# Placzek correction: response of a vanadium normalisation rod

## Statement

A neutron of mass $m$, wavenumber $k$ and energy $E=\hbar^2k^2/2m$ scatters once, without absorption, from nuclei of mass $M$ and mean square bound scattering length $b^2$. The Born approximation with the Fermi pseudopotential is used. The nuclei form a harmonic cubic crystal with one atom per primitive cell at temperature $T$. Its phonon energies $w$ have the normalised density $g(w)$ and lie below $E$.

Let $\varepsilon$ be the energy lost by the neutron, $k'$ its final wavenumber and $\hbar Q$ the momentum transfer. A detector at scattering angle $\theta$ has the relative efficiency $(k/k')^p$, with $p=0$ for a black detector and $p=1$ for a $1/v$ detector. It records the self scattering per nucleus and unit solid angle

$$I=b^2\int_{-\infty}^{E}\left(\frac{k'}{k}\right)^{1-p}S(Q,\varepsilon)\,d\varepsilon ,\qquad Q^2=k^2+k'^2-2kk'\cos\theta , \tag{1}$$

where the self scattering function $S$ has unit integral over $\varepsilon$ at fixed $Q$. The **static approximation** sets $k'=k$ and $Q=Q_0=2k\sin(\theta/2)$ and integrates over all $\varepsilon$, which gives $I=b^2$. The **Placzek correction** $P$ is defined by $I=b^2(1+P)$.

Write $\mu=m/M$ and $q=Q_0^2/k^2=2(1-\cos\theta)$, and let $K$ be the mean kinetic energy of a nucleus. To first order in $\mu$ at fixed phonon spectrum, and dropping terms that contain a factor $(w/E)^2$,

$$P=-\mu\left(1-\frac p2\right)q+\frac{\mu K}{3E}\left[1-\frac{p(2-p)}{2}\,q\right]. \tag{2}$$

For a black detector this is the sum of a recoil term $P_r=-\mu q$ and a kinetic term $P_K=\mu K/3E$:

$$I=b^2\left[1-\frac mM\frac{Q_0^2}{k^2}+\frac{m}{3M}\frac KE\right]. \tag{3}$$

To the same order the self part of the total cross-section is

$$\sigma=\sigma_{\rm free}\left(1+\frac{mK}{3ME}\right),\qquad \sigma_{\rm free}=\frac{4\pi b^2}{(1+\mu)^2}. \tag{4}$$

## Question

A vanadium rod ($M$ = 50.94 amu) at 293 K is measured at a wavelength of 0.7 Å with a black detector at 90°. Its vibrations are modelled by a Debye spectrum, $g=3w^2/(k_B\Theta)^3$ for $w<k_B\Theta$, with an assumed $\Theta$ = 400 K. Results that involve $K$ belong to this model.

At this reference point $\mu$ = 0.0198, $E$ = 167 meV and $K$ = 41.3 meV. Hence $P_r$ = −3.96 %, $P_K$ = 0.163 % and $P$ = −3.80 %. In which direction, and by how much, does $P$ move when one condition is changed?

## Answer by reasoning

1. **The angle is raised to 150°.** The momentum transfer and the recoil grow, while $P_K$ contains no angle. $P$ falls by $\mu\,\Delta q$.

2. **The wavelength is halved at fixed angle.** The recoil energy and the incident energy both grow fourfold, so $P_r$ stays as it is. The positive term $P_K$ drops to a quarter, and $\Delta P=-\tfrac34P_K$. The faster neutrons thus take the signal further from the static value.

3. **The wavelength is halved at fixed $Q_0$.** The detector moves to 41.4°. Both terms now scale as $1/E$, so $\Delta P=-\tfrac34P$. This is positive, and the signal approaches the static value.

4. **The rod is heated by 100 K.** $K$ grows, so $P$ rises. The heat capacity of each mode is below $k_B$, so $dK/dT<\tfrac32k_B$ and the rise is less than $\mu k_B\Delta T/2E$ = 0.0511 %.

5. **The rod is cooled to $T=0$.** $K$ falls to its zero-point value $9k_B\Theta/16$ = 19.4 meV. $P$ falls, but by less than $P_K$.

6. **The nuclear mass is doubled at fixed phonon spectrum.** $K$ is unchanged and both terms are halved. The change $\Delta P=-\tfrac12P$ is positive.

7. **A $1/v$ detector replaces the black one.** Half of $P_r$ comes from the flux factor $k'/k$, and half from the variation of $Q$ with $\varepsilon$ at fixed angle. The new efficiency cancels the flux factor. With the change in the kinetic term, $\Delta P=\tfrac12\mu q\,(1-K/3E)$, which is positive because $K<3E$.

## Proof

**Scattering function.** For the harmonic cubic crystal, Bloch's identity for thermal averages gives

$$S(Q,\varepsilon)=\frac1{2\pi\hbar}\int dt\;e^{i\varepsilon t/\hbar}\,e^{E_r\gamma(t)},\qquad E_r=\frac{\hbar^2Q^2}{2M},$$

$$\gamma(t)=\int dw\,\frac{g(w)}{w}\left[(n+1)e^{-iwt/\hbar}+n\,e^{iwt/\hbar}-(2n+1)\right],$$

with $n=1/(e^{w/k_BT}-1)$. Since $\gamma(0)=0$, $S$ has unit integral. The kinetic energy is half the mean energy of the three modes per atom:

$$K=\frac34\int dw\,g(w)\,w\coth\frac{w}{2k_BT}. \tag{5}$$

**Constant-angle path.** Put $x=\varepsilon/E$, so that $k'/k=\sqrt{1-x}$. Along the path of integration in (1), the product of $(k'/k)^{1-p}$ and $E_r$ is $\mu E\,h(x)$, where

$$h(x)=(1-x)^{(1-p)/2}\left[2-x-(2-q)\sqrt{1-x}\right].$$

The square bracket is $Q^2/k^2$.

**First order in the mass ratio.** Replace $e^{E_r\gamma}$ by $1+E_r\gamma$. The first term gives $\delta(\varepsilon)$ and hence the static value $b^2$. The second gives delta functions at $\varepsilon=w$, $-w$ and $0$, all inside the range of (1). Therefore

$$P=\mu\int dw\,g(w)\,\frac Ew\left[(n+1)\,h\!\left(\frac wE\right)+n\,h\!\left(-\frac wE\right)-(2n+1)\,h(0)\right]. \tag{6}$$

**Energy moments.** The Taylor series of $h$ converges because $w<E$, and its constant term cancels in (6). The power $x^j$ carries the weight $\int dw\,g\,w^{j-1}[n+1+(-1)^jn]$, which is the $j$th energy moment of $S$ divided by $E_r$, at leading order in $E_r$. The weight is $1$ for $j=1$ and, by (5), $\tfrac{4}{3}K$ for $j=2$. Terms with $j\ge3$ contain the factor $(w/E)^2$ and are dropped, leaving

$$P=\mu\left[h'(0)+\frac{2K}{3E}\,h''(0)\right]. \tag{7}$$

With $a=(1-p)/2$ one has $h=(1-x)^a+(1-x)^{a+1}-(2-q)(1-x)^{a+1/2}$, so

$$h'(0)=-\left(a+\tfrac12\right)q,\qquad h''(0)=\tfrac12+\left(a^2-\tfrac14\right)q .$$

In $h'(0)$ the part $-aq$ comes from flux and efficiency, and the part $-q/2$ from the variation of $Q$. Inserting $a+\tfrac12=1-p/2$ and $a^2-\tfrac14=-p(2-p)/4$ in (7) gives (2), and $p=0$ gives (3).

**Total cross-section.** The cross-section counts all final energies equally, so $p=0$. The mean of $q$ over the sphere is $2$, whence $\sigma=4\pi b^2(1-2\mu+\mu K/3E)$. This agrees with (4) to first order in $\mu$.

## Answer by calculation

At the reference point, numerical integration of (6) differs from (2) by −3.0 × 10⁻⁶ in $P$. This is the contribution of the higher moments at first order in $\mu$.

The expansion in $\mu$ is tested on an ideal classical gas of the same nuclei with the same $K$. Its $S$ is a Gaussian in $\varepsilon$ with mean $E_r$ and variance $\tfrac43KE_r$. To first order in $E_r$ this is $\delta-E_r\delta'+\tfrac23KE_r\delta''$, which again gives (7). Integrating (1) numerically for the gas, with no expansion, gives $P$ = −3.71 % at the reference point.

The table lists the changes $\Delta P$ as percentages of $b^2$, with $K$ from (5).

| Change | Predicted sign | From (2) | Gas, unexpanded |
|---|---|---|---|
| 1. Angle raised to 150° | − | −3.43 | −3.25 |
| 2. Wavelength halved, fixed angle | − | −0.123 | −0.115 |
| 3. Wavelength halved, fixed $Q_0$ | + | 2.85 | 2.77 |
| 4. Heated by 100 K | + | 0.0477 | 0.0447 |
| 5. Cooled to $T=0$ | − | −0.0867 | −0.0814 |
| 6. Mass doubled | + | 1.90 | 1.83 |
| 7. $1/v$ detector | + | 1.82 | 1.77 |

Both columns have the predicted signs, and they differ by at most 6.3 % of the first-order change. Each change that alters the recoil term (1, 3, 6, 7) is more than ten times as large as any that acts through $K/E$ alone (2, 4, 5). By (4), the entries from (2) for changes 2, 4 and 5 are also the changes of $\sigma/\sigma_{\rm free}$.

The curves of $P$ against wavelength at fixed angle and at fixed $Q_0$ cross at the reference point, 0.7 Å and 90°, with slopes of opposite sign, so that halving the wavelength moves $P$ in opposite directions (changes 2 and 3). For the black detector and the rod at 293 K, (2) gives a slow fall towards $P_r$ = −3.96 % as the wavelength shortens at fixed angle, whereas at fixed $Q_0$ the correction vanishes as the square of the wavelength. The unexpanded gas follows the same two trends.

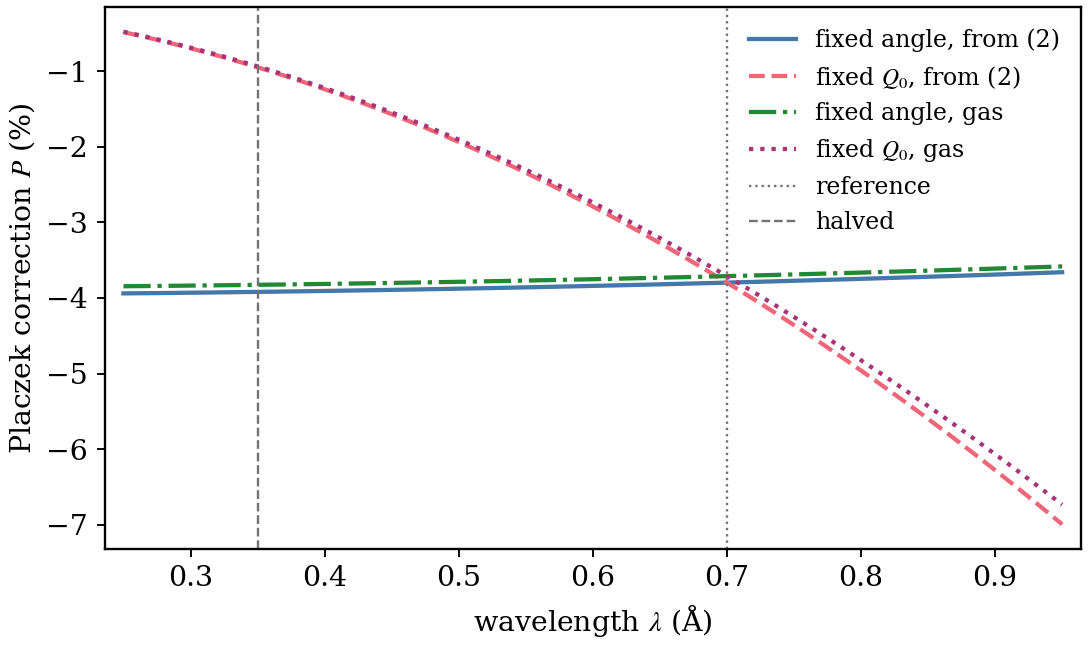

**Count rate of the heated rod.** Let the rod be narrower than a uniform beam and taller than it. Heating then divides the number of illuminated nuclei by $1+\alpha\Delta T$, where $\alpha$ is the linear expansion coefficient. The compiled value for vanadium is 8.4 ppm/K (Kaye and Laby Online, NPL); it is taken as constant over the interval, and the phonon spectrum is held fixed. The count rate $C$ changes by

$$\frac{\Delta C}{C}=\frac{1+\Delta P/(1+P)}{1+\alpha\Delta T}-1 .$$

For the heated rod the gain per nucleus, $\Delta P/(1+P)$ = 0.0496 %, is smaller than $\alpha\Delta T$ = 0.0840 %. The count rate of the model rod therefore changes by −0.034 %: it falls, although each nucleus scatters more.